# Appendix: Intrinsic silane kinetics from the uptake of deep pores

## A.1 Data and model

Porous carbon platelets are loaded with silicon by the wall reaction $\mathrm{SiH_4\to Si+2H_2}$. The recorded quantity $w$ is the initial rate of silicon mass gain per mass of carbon, at temperature $T$, silane pressure $p$ and platelet half-thickness $L$. The following values were made for this exercise and rounded as data are.

| Run | $T$ (K) | $p$ (Pa) | $L$ (µm) | $w$ (mg g⁻¹ s⁻¹) |
|---|---|---|---|---|
| 1 | 780 | 50 | 200 | 0.110 |
| 2 | 780 | 400 | 200 | 0.524 |
| 3 | 840 | 50 | 200 | 0.256 |
| 4 | 840 | 400 | 200 | 1.26 |
| 5 | 780 | 400 | 400 | 0.267 |

All errors are independent standard deviations and are propagated to first order. Each rate has a relative error $\sigma$ of 2%. Each of the two temperature settings has an error of 1 K, shared by the runs at that setting. The thickness scale and the pore volume have relative errors $\sigma_L$ = 5% and $\sigma_v$ = 5%, common to all runs. Pressures are taken as free of error.

The model platelet is crossed by straight cylindrical pores, open on both faces, with an assumed radius $r$ = 4 nm and an assumed pore volume per carbon mass $v_p$ = 0.8 cm³/g. The premises are:

- The pore is isothermal and in a steady state, and the deposit has not yet changed its radius. Deposition on the outer faces is not counted.
- At silane number density $n$ the wall consumes $kn^m$ molecules per unit area and time, independently of the hydrogen present. Here $m>0$ and $k=k_0e^{-E/k_BT}$ with constant $k_0$.
- The density at the pore mouths is $n_0=p/k_BT$.
- Transport is Knudsen diffusion with $D=\tfrac23 r\bar v$ and $\bar v=\sqrt{8k_BT/\pi M}$.

The silane molecule has mass $M$ = 32.1 amu and the silicon atom has mass $\mu$ = 28.1 amu. The task is to find the order $m$, the activation energy $E$ and the magnitude of the wall rate, with their errors. The results are properties of this model.

## A.2 Uptake of a deep pore

Let $x$ be the depth below a face. The silane balance is $\pi r^2D\,d^2n/dx^2=2\pi r\,kn^m$, with $n=n_0$ at the mouth and no flux through the midplane $x=L$. With $u=n/n_0$ and primes for derivatives with respect to $\xi=x/L$,

$$u''=\frac{2\Phi^2}{m+1}\,u^m,\qquad \Phi^2=\frac{(m+1)\,k\,n_0^{m-1}L^2}{rD}. \tag{A1}$$

This fixes the convention for the Thiele modulus $\Phi$. Multiplying by $u'$ and integrating from the midplane, where $u=u_L$, gives

$$u'^2=\frac{4\Phi^2}{(m+1)^2}\left(u^{m+1}-u_L^{m+1}\right).$$

The number of molecules entering one mouth per unit time is $J=-\pi r^2Dn_0u'(0)/L$, so that

$$J=2\pi r^{3/2}\sqrt{\frac{kD}{m+1}}\;n_0^{(m+1)/2}\sqrt{1-u_L^{m+1}}. \tag{A2}$$

Since $u\ge u_L$, Eq. (A1) gives $u''\ge2\Phi^2u_L^m/(m+1)$. Two integrations yield $u_L^m\le(m+1)/\Phi^2$, so the last factor of Eq. (A2) tends to 1 as $\Phi$ grows. For $m<1$ it equals 1 once $\Phi\ge\Phi_c=(1+m)/(1-m)$. The solution is then

$$u=\left(1-\frac{\Phi\,\xi}{\Phi_c}\right)^{2/(1-m)} \tag{A3}$$

down to the depth $x_d=L\Phi_c/\Phi$, and $u=0$ beyond.

A unit mass of carbon has $v_p/\pi r^2L$ pore mouths. Setting $u_L=0$ and inserting $D$ gives the deep-pore law

$$w=\frac{\mu v_p}{L}\sqrt{\frac{8k\bar v}{3(m+1)}}\;n_0^{(m+1)/2}, \tag{A4}$$

from which the radius has cancelled. With $\bar v\propto T^{1/2}$, $n_0\propto p/T$ and $\beta=1/k_BT$, the apparent order and apparent activation energy are

$$s=\left(\frac{\partial\ln w}{\partial\ln p}\right)_T=\frac{m+1}{2},\qquad E_a=-\left(\frac{\partial\ln w}{\partial\beta}\right)_p=\frac E2-\frac{2m+1}{4}\,k_BT. \tag{A5}$$

The apparent order is the mean of the wall order and 1. The apparent activation energy is half the intrinsic one, less a thermal term from the molecular speed and the gas density.

## A.3 Inversion

We adopt Eq. (A4) for runs 1 to 4 and test its premise in Section A.5. Call the temperatures $T_a<T_b$ and the pressures $p_a<p_b$, and define

$$P=\ln\frac{p_b}{p_a},\qquad B=\beta_a-\beta_b,\qquad \theta=\frac1B\ln\frac{T_b}{T_a}.$$

With $y_i=\ln w_i$ in a fixed unit, form the four combinations

$$s=\frac{-y_1+y_2-y_3+y_4}{2P},\qquad \bar E_a=\frac{-y_1-y_2+y_3+y_4}{2B},$$

$$\ln w_g=\frac{y_1+y_2+y_3+y_4}{4},\qquad c=y_1-y_2-y_3+y_4.$$

By Eq. (A4), raising the pressure adds $sP$ to $\ln w$, and raising the temperature adds $B\,[E/2-(s-\tfrac14)\theta]$. Hence

$$m=2s-1,\qquad E=2\bar E_a+\left(2s-\tfrac12\right)\theta. \tag{A6}$$

The data give $s$ = 0.759, $\bar E_a$ = 0.810 eV and $\theta$ = 0.0697 eV. It follows that $m$ = 0.517 and $E$ = 1.691 eV, and the ratio $\bar E_a/E$ is 0.479.

The unit of $k$ depends on $m$, so we express the magnitude of the wall rate by its value $R_*$ at a reference state:

$$kn^m=R_*\left(\frac{n}{n_*}\right)^m e^{-E(\beta-\beta_*)}.$$

Here $\beta_*=(\beta_a+\beta_b)/2$, which corresponds to 809 K, and $n_*$ = 1.27 × 10¹⁶ cm⁻³ is the geometric mean of the four mouth densities. Let $\bar v_*$ be the mean speed at $\sqrt{T_aT_b}$. The geometric mean of Eq. (A4) over the four runs then gives

$$R_*=\frac{3(m+1)}{8\bar v_*n_*}\left(\frac{w_gL}{\mu v_p}\right)^2, \tag{A7}$$

or $R_*$ = 2.41 × 10¹³ cm⁻² s⁻¹.

## A.4 Propagation of errors

**Rates.** Each $y_i$ has variance $\sigma^2$. The four combinations have mutually orthogonal coefficient vectors and are therefore uncorrelated. The standard deviations of $s$, $\bar E_a$, $\ln w_g$ and $c$ are $\sigma/P$, $\sigma/B$, $\sigma/2$ and $2\sigma$. Equation (A6) gives

$$\sigma_m=\frac{2\sigma}{P},\qquad \sigma_E=2\sigma\sqrt{\frac1{B^2}+\frac{\theta^2}{P^2}}. \tag{A8}$$

Undoing the square root in Eq. (A4) thus doubles the errors of the slopes, and the error of the order also enters $E$. The values are $\sigma_m$ = 0.019 and $\sigma_E$ = 0.038 eV.

**Temperatures.** The estimate of $s$ contains no temperature, so $m$ is unaffected. The product $B\bar E_a$ depends on the rates alone. Multiplying the second of Eqs. (A6) by $B$ and varying the temperatures therefore gives

$$\delta E=\frac1B\left[\left(E\beta_a-m-\tfrac12\right)\frac{\delta T_a}{T_a}-\left(E\beta_b-m-\tfrac12\right)\frac{\delta T_b}{T_b}\right]. \tag{A9}$$

The two sensitivities have magnitudes 29.1 and 25.0 meV/K and opposite signs. An offset common to both settings would shift $E$ by their difference, 4.1 meV/K. The stated independent errors contribute 0.038 eV, which combines in quadrature with Eq. (A8) to 0.054 eV.

**Scale factors.** A factor common to all runs cancels from $s$ and $\bar E_a$, so errors in $L$ and $v_p$ leave $m$ and $E$ unchanged. They do enter $R_*$. With the temperatures held at their stated values, Eq. (A7) gives

$$\delta\ln R_*=2\,\delta\ln w_g+\frac{\delta s}{s}+2\,\delta\ln L-2\,\delta\ln v_p,$$

$$\sigma_{\ln R_*}^2=\sigma^2\left(1+\frac1{s^2P^2}\right)+4\sigma_L^2+4\sigma_v^2. \tag{A10}$$

The rates alone contribute 2.4%. The total is 14%, so the geometry dominates this error.

## A.5 Tests of the deep-pore premise

Equation (A4) predicts $c=0$. The data give $c$ = 0.033 ± 0.040, within one standard deviation of zero. This does not establish depletion: a pore with $\Phi\to0$ has $w=2\mu v_pkn_0^m/r$, which fits runs 1 to 4 equally well with wall order $s$ and a different activation energy.

Run 5 separates the two readings. Without depletion $w$ is independent of $L$ and $w_5/w_2=1$, whereas Eq. (A4) predicts 0.50. The observed ratio is 0.510 ± 0.014. It agrees with the deep-pore law and excludes the undepleted pore.

Finally, the inferred order is below 1, with $\Phi_c$ = 3.14. The inferred parameters in Eq. (A1) give moduli from 6.04 in run 2 to 24.5 in run 3. All exceed $\Phi_c$, so the solution satisfies the premise $u_L=0$ used to obtain it. At fixed data $\Phi\propto1/r$, so this remains true for any assumed radius up to 7.7 nm.

The model's wall reaction therefore has order $m$ = 0.52 ± 0.02 and activation energy $E$ = 1.69 ± 0.05 eV. By Eq. (A3), silicon is initially deposited to a depth of 104 µm in run 2 and 26 µm in run 3, out of a half-thickness of 200 µm, and the core of the platelet receives none.

The plot below shows the initial deposition rate relative to its value at the mouth, $u^m$ from Eq. (A3), against depth for runs 1 to 4, with the inferred kinetics, $L$ = 200 µm and the assumed $r$ = 4 nm. Every profile falls to zero at its depth $x_d$, well short of the midplane. Raising the temperature from 780 to 840 K confines the deposit closer to the face, whereas raising the pressure from 50 to 400 Pa carries it deeper because $m<1$.

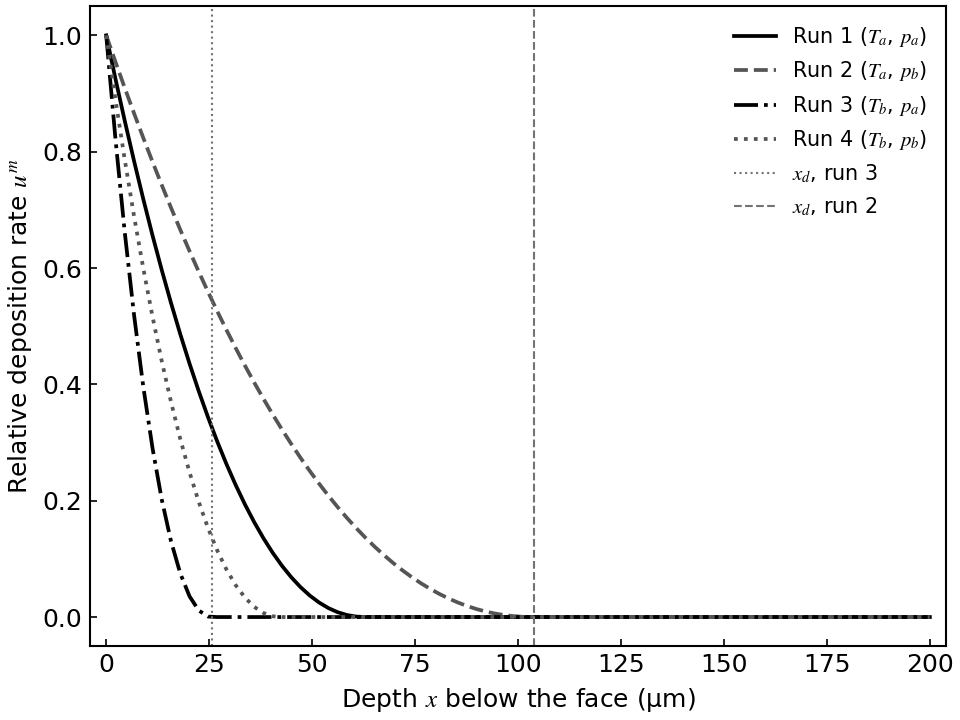

